Current-in-plane tunnelling resistance: response of a wide-pitch reading

STATEMENT

An unpatterned junction stack has a top electrode of sheet resistance R_T, a tunnel barrier of resistance-area product RA and a bottom electrode of sheet resistance R_B. Four in-line probes with equal pitch x touch the top surface. Current I enters at probe 1 and leaves at probe 4; V is the potential of probe 2 minus that of probe 3. Then

Z = V/I = [R_T R_B / (π(R_T + R_B))] · { ln 2 + (R_T/R_B) [K₀(x/L) − K₀(2x/L)] },

L = √( RA / (R_T + R_B) ).

K₀ is the modified Bessel function of the second kind, and L is the transfer length.

Premises: the sheets are uniform and laterally unbounded, and the potential in each electrode does not vary with depth. The barrier is ohmic, the substrate insulates, the probes are points, the voltage probes draw no current, and the state is steady.

With u = x/L and Δ(u) = K₀(u) − K₀(2u), the result splits into two parts, Z = P + T:

P = R_T R_B ln 2 / (π(R_T + R_B)), the resistance of the two sheets in parallel;
T = R_T² Δ(u) / (π(R_T + R_B)), the part that carries the barrier.

QUESTION

An AlOx junction stack has RA = 1000 Ω µm² and is probed at a pitch of 20 µm. The electrodes have assumed sheet resistances R_T = 20 Ω and R_B = 5 Ω, so the numbers below belong to this model stack. How does Z respond, in sign and size, when one of these quantities is doubled and the other three are held?

(a) RA
(b) the pitch x
(c) R_B
(d) R_T

STARTING POINT

The transfer length is L = 6.32 µm, hence u = 3.16. The pitch is wide in the sense x > L. The parts are P = 0.883 Ω and T = 0.142 Ω, with sum Z = 1.02 Ω. The barrier part has the share s = T/Z = 13.9 % of the reading.

ANSWER BY REASONING

Let primes mark values after a change. The split gives the identity

Z′/Z − 1 = (1 − s)(P′/P − 1) + s(T′/T − 1).

For large u, K₀(u) approaches √(π/(2u)) e^(−u), and K₀(2u)/K₀(u) tends to zero. The ratio Δ(u′)/Δ(u) is therefore estimated by

q = √(u/u′) e^(u − u′).

(a) RA doubled: Z rises. A more resistive barrier keeps current in the top sheet over a longer distance. P does not contain RA, while u falls by the factor √2 and Δ grows. The estimate q = 3.00 multiplies T, so Z should rise by s(q − 1), or 27.8 %.

(b) Pitch doubled: Z falls. P does not contain x, and u doubles, so T shrinks. Since T stays positive, the fall cannot exceed the share s. The estimate q = 0.0299 gives a fall of 13.5 %.

(c) R_B doubled: Z rises. P grows by the factor 1.67. T shrinks, because its prefactor falls and u grows. Even if T vanished, the new P of 1.47 Ω would exceed the old Z, which settles the sign. The estimate for the rise is 51.7 %.

(d) R_T doubled: two effects compete. P grows by the factor 1.11. The prefactor of T grows by 2.22, but L shortens and q = 0.293, so T is multiplied by about 0.651. The gain in P outweighs the loss in T, and the estimated result is a rise of 4.73 %.

ANSWER BY CALCULATION

The full formula gives:

(a) RA doubled: Z = 1.28 Ω, a rise of 25.3 %.
(b) Pitch doubled: Z = 0.887 Ω, a fall of 13.4 %.
(c) R_B doubled: Z = 1.56 Ω, a rise of 51.8 %.
(d) R_T doubled: Z = 1.08 Ω, a rise of 4.99 %.

All four signs agree with the reasoning, and each estimate lies within 3 percentage points of the calculated response. In this model stack, doubling R_B has the largest effect and doubling R_T the smallest.

How does Z move on the way to each doubling? The plot shows Z as one quantity at a time is multiplied by a factor from 1 to 2, while the other three keep their values from the set RA = 1000 Ω µm², x = 20 µm, R_T = 20 Ω and R_B = 5 Ω. The curves for R_B and RA climb throughout, whereas the small rise with R_T and the fall with pitch both level off towards the doubled value.

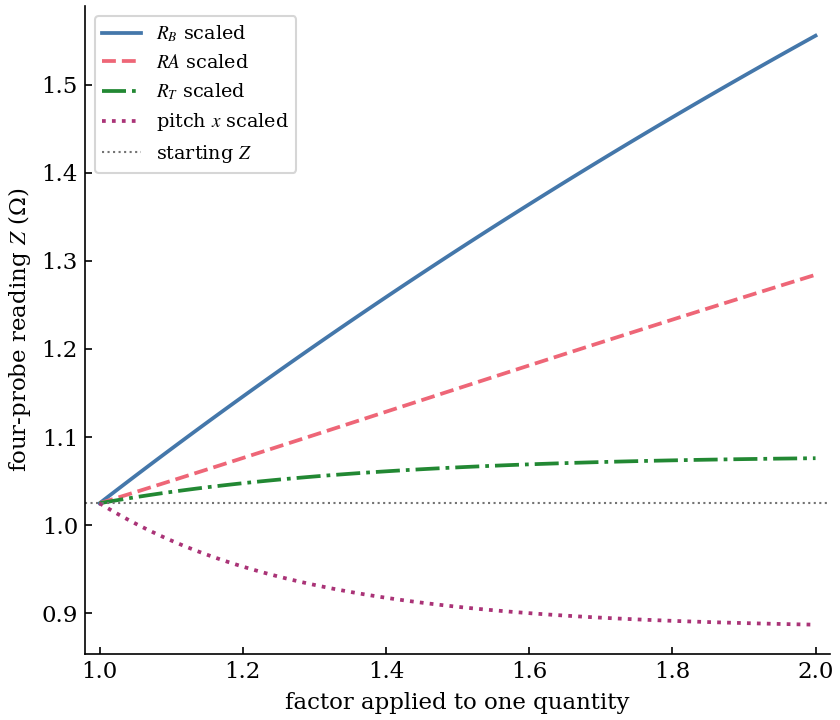

Change (b) has an equivalent. Pitch and RA enter Z through x²/RA alone, so doubling the pitch gives the same reading as dividing RA by 4 at the old pitch.

PROOF

1. Balance of current. Let a single point source feed I into the top sheet at r = 0. The sheet current densities are −∇V_T/R_T and −∇V_B/R_B, and the current density through the barrier, counted downwards, is (V_T − V_B)/RA. Conservation of charge gives

∇²V_T = R_T (V_T − V_B)/RA − R_T I δ(r),
∇²V_B = −R_B (V_T − V_B)/RA,

where δ(r) is the two-dimensional delta function.

2. Difference of potentials. For D = V_T − V_B, subtraction gives

∇²D = D/L² − R_T I δ(r).

The radial solution that decays at large r is

D = (R_T I/2π) K₀(r/L).

Its coefficient follows from the source: as r → 0, −2πr dD/dr tends to R_T I, because zK₁(z) → 1 as z → 0.

3. Weighted sum. For S = V_T/R_T + V_B/R_B the barrier terms cancel:

∇²S = −I δ(r), so S = −(I/2π) ln(r/r₀).

The length r₀ sets the zero of potential.

4. Top potential. Inserting V_B = V_T − D into S and solving for V_T gives

V_T(r) = [R_T R_B/(R_T + R_B)] (S + D/R_B)
= [I R_T R_B/(2π(R_T + R_B))] · { −ln(r/r₀) + (R_T/R_B) K₀(r/L) }.

5. Four probes. The equations are linear, so the potentials of the source at probe 1 and the sink at probe 4 add. Probe 2 is at distance x from the source and 2x from the sink; for probe 3 the distances are exchanged. Hence

V = [V_T(x) − V_T(2x)] − [V_T(2x) − V_T(x)] = 2[V_T(x) − V_T(2x)].

The length r₀ cancels, the logarithms leave ln 2, and division by I gives the stated formula.

6. Signs used above. K₀ is positive and decreasing, so Δ(u) > 0. With g(z) = zK₁(z),

dΔ/du = 2K₁(2u) − K₁(u) = [g(2u) − g(u)]/u.

Since dg/dz = −zK₀(z) < 0, this derivative is negative. Δ therefore falls as u grows, which fixes the direction of T in (a), (b) and (c).

7. Limits. For x/L → ∞, Δ → 0 and Z → R_T R_B ln 2/(π(R_T + R_B)), the value for both sheets in parallel. For x/L → 0, Δ → ln 2 and Z → R_T ln 2/π, the value for the top sheet by itself.